# Mixed isotropic and ion cycles on a silicon ripple

**Student:** I oxidise and strip a silicon ripple, then run argon ion cycles. If I reverse the order, the oxidation meets a different surface. The final shape must differ.

**Lecturer:** State the premises first. The ripple is uniform along $y$, and silicon lies below a continuous surface $z=h(x)$. An isotropic cycle oxidises all silicon within distance $r$ of the vapour and then strips the oxide. An ion cycle removes the same vertical depth $d$ from every column, whatever its slope. There is no mask.

A point $(x,z)$ is in the vapour after the isotropic cycle if a point $(x+s,z+t)$ with $s^2+t^2\le r^2$ was vapour before. The best choice is $t=\sqrt{r^2-s^2}$, so

$$(E_rh)(x)=\min_{|s|\le r}\left[h(x+s)-\sqrt{r^2-s^2}\right],\qquad T_dh=h-d .$$

The result is again a single-valued surface, so vertical ions still reach all of it. A constant passes through the minimum: $E_rT_dh=E_rh-d=T_dE_rh$.

**Student:** That swaps two steps. What about many isotropic steps with ion steps between them?

**Lecturer:** Swap until the isotropic steps stand together. Two displacements of lengths at most $r$ and $r'$ add to one of length at most $r+r'$, and every such displacement can be split that way. Hence $E_rE_{r'}=E_{r+r'}$. With total isotropic depth $R$ and total directional depth $D$, any order gives

$$H(x)=\min_{|s|\le R}\left[h(x+s)-\sqrt{R^2-s^2}\right]-D .$$

This is the initial vapour region dilated by a disc of radius $R$ and a downward segment of length $D$.

## Which parameters remain

**Student:** Then what controls the roughness?

**Lecturer:** Take $h=A\cos kx$ with $k=2\pi/\lambda$, and let $P$ be the final peak-to-valley height. $D$ shifts everything equally, so it drops out of $P$ at any size. Three lengths remain, and dimensional analysis leaves $P/A$ as a function of $kR$ and $kA$.

The valley ends at $-A-R-D$, because $s=0$ minimises both terms there. The highest point stays at $x=0$. To see this, let $s\le\lambda/2$ be the best offset at the crest. At $0\le x\le\lambda/2$, the offset $\min(s,\lambda/2-x)$ reaches silicon no higher, with a square root no smaller. Writing $\theta=ks$,

$$\frac PA=\min_\theta\left[1+\cos\theta+\frac{kR-\sqrt{k^2R^2-\theta^2}}{kA}\right],\qquad 0\le\theta\le\min(\pi,kR).$$

**Student:** Isotropic etching smooths, so $P$ should fall from the first cycle.

**Lecturer:** Set the derivative to zero for $\theta>0$:

$$\frac{\sin\theta}{\theta}=\frac{1}{kA\sqrt{k^2R^2-\theta^2}} .$$

The left side falls from 1; the right side rises from $1/\rho$, where

$$\rho=k^2AR=\frac{R}{R_c},\qquad R_c=\frac{1}{Ak^2}.$$

For $\rho\le1$ there is no solution, the bracket rises with $\theta$, and $P/A=2$ exactly. For $\rho>1$ there is one solution, and it is the minimum. Smoothing of $P$ starts at $R=R_c$.

## Near the onset and at small slope

**Student:** How sharply does it start?

**Lecturer:** Expand the bracket in $\theta$:

$$2-\frac{\theta^2}{2}\left(1-\frac1\rho\right)+\theta^4\left[\frac1{24}+\frac{(kA)^2}{8\rho^3}\right]+\dots$$

Put $\rho=1+\delta$ with small $\delta>0$. The minimum is at $\theta^2=6\delta/[1+3(kA)^2]$, which gives

$$\frac PA=2-\frac{3\delta^2}{2[1+3(kA)^2]}+O(\delta^3).$$

The loss starts quadratically.

For a shallow ripple, hold $\rho$ fixed and let $kA\to0$. With $\theta_0$ the positive root of $\sin\theta_0/\theta_0=1/\rho$ for $\rho>1$,

$$\frac PA=1+\cos\theta_0+\frac{\theta_0^2}{2\rho}+\frac{(kA)^2\theta_0^4}{8\rho^3}+O\big((kA)^4\big).$$

The shift of the minimum enters only at the order left out. To leading order, $\rho$ alone controls $P/A$.

## The far regimes

**Student:** And large $R$, short $\lambda$ or large $A$? Surely those are three separate problems.

**Lecturer:** For $R>\lambda/2$ they share one expansion. The best offset approaches the valley, $s=\lambda/2-u$ with small $u$. The terms that depend on $u$ are $u^2/(2R_c)-qu$, with $q=(\lambda/2)/\sqrt{R^2-\lambda^2/4}$. Minimising gives $u=qR_c$ and

$$P\simeq P_\infty-\frac{q^2R_c}{2},\qquad P_\infty=R-\sqrt{R^2-\lambda^2/4}.$$

The next term of the square root changes the correction by a relative amount of order $R^2R_c/(R^2-\lambda^2/4)^{3/2}$, which vanishes in all three limits. Therefore:

- $R\to\infty$: $P=\dfrac{\lambda^2}{8R}-\dfrac{\lambda^2R_c}{8R^2}+O(R^{-3})$.
- $\lambda\to0$: $P=\dfrac{\lambda^2}{8R}+\dfrac{\lambda^4}{128R^3}-\dfrac{\lambda^4}{32\pi^2AR^2}+O(\lambda^6)$.
- $A\to\infty$: $P$ saturates at $P_\infty$, with a correction proportional to $1/A$.

**Student:** Saturates? A taller ripple should stay taller.

**Lecturer:** It does if $R<\lambda/2$, because the disc at the crest cannot reach the valley. Put $s=R-v$ with small $v$. The terms in $v$ are $Ak\sin(kR)\,v-\sqrt{2Rv}$, and their minimum gives

$$P\simeq A(1+\cos kR)+R-\frac{R}{2\sin(kR)\,kA}\qquad(A\to\infty).$$

In the opposite limits, $R\to0$, $A\to0$ or $\lambda\to\infty$, $\rho$ drops below 1 and $P/A=2$ with no correction.

## Crossovers and numbers

**Student:** Give me numbers for a shallow ripple.

**Lecturer:** Take a model silicon ripple with $A=$ 2 nm and $\lambda=$ 40 nm, so $kA=$ 0.314. Assume 0.4 nm of silicon removed per isotropic cycle and 0.5 nm per ion cycle. The onset is at $R_c=$ 20.3 nm, or 50.7 isotropic cycles' worth of depth. The lines $P/A=2$ and $P=\lambda^2/(8R)$ cross at $R=(\lambda/4)^2/A=(\pi^2/4)R_c=$ 50 nm.

How does the height pass from one line to the other? The plot shows the full minimum $P$ against $R$ for $A=$ 2 nm and $\lambda=$ 40 nm, together with the lower of the two lines. $P$ keeps its initial value up to $R_c$, then drops below both lines, with the widest gap where they cross, and approaches $\lambda^2/(8R)$ from below at large $R$.

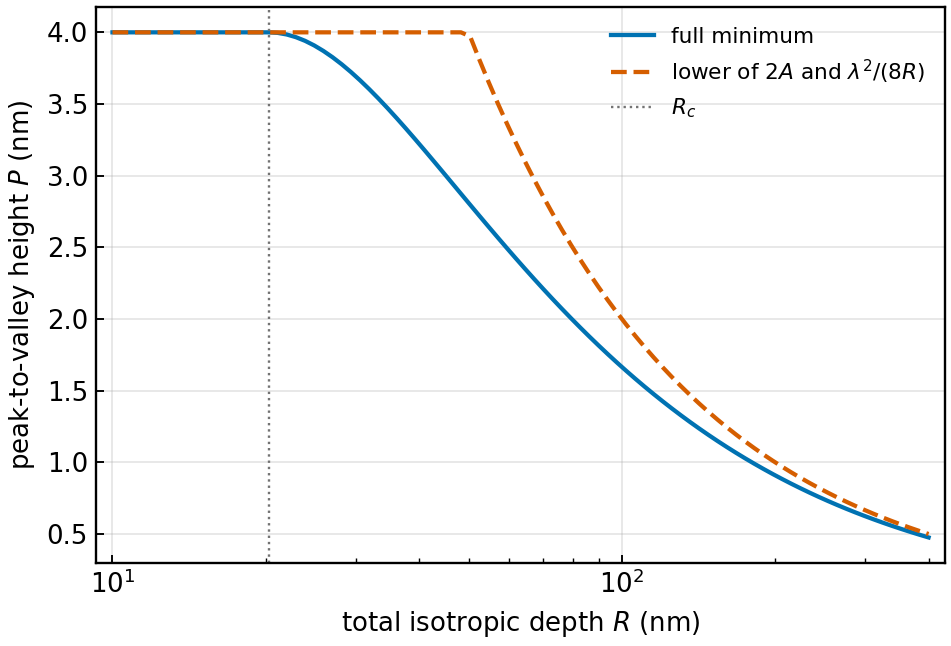

| Isotropic cycles | $R$ (nm) | $\rho$ | $P$, full minimum (nm) | Regime formula | Its value (nm) |
|---|---|---|---|---|---|
| 25 | 10 | 0.493 | 4 | $P/A=2$ | 4 |
| 60 | 24 | 1.18 | 3.94 | near onset | 3.92 |
| 100 | 40 | 1.97 | 3.22 | small slope | 3.22 |
| 1000 | 400 | 19.7 | 0.476 | $P_\infty-q^2R_c/2$ | 0.475 |

**Student:** What if I fix the third row's $R$ and change the ripple instead?

**Lecturer:** At fixed $A$, smoothing needs $\lambda<2\pi\sqrt{AR}=$ 56.2 nm, and the limiting lines cross at $\lambda=4\sqrt{AR}=$ 35.8 nm. At fixed $\lambda$, smoothing needs $A>1/(k^2R)=$ 1.01 nm, and the lines $P/A=2$ and $P=P_\infty$ cross at $A=P_\infty/2=$ 2.68 nm.

**Student:** And the ion cycles? They must matter somewhere.

**Lecturer:** In the depth. The valley drops by $R+D$, so the isotropic part dominates for $D<R$ and the directional part for $D>R$. With 60 ion cycles added to the third row, $D=$ 30 nm and the valley drops by 70 nm. The crest drops by $R+D+(2-P/A)A=$ 70.8 nm. Shuffle all the cycles as you like: under the stated premises, both depths and the whole profile stay the same.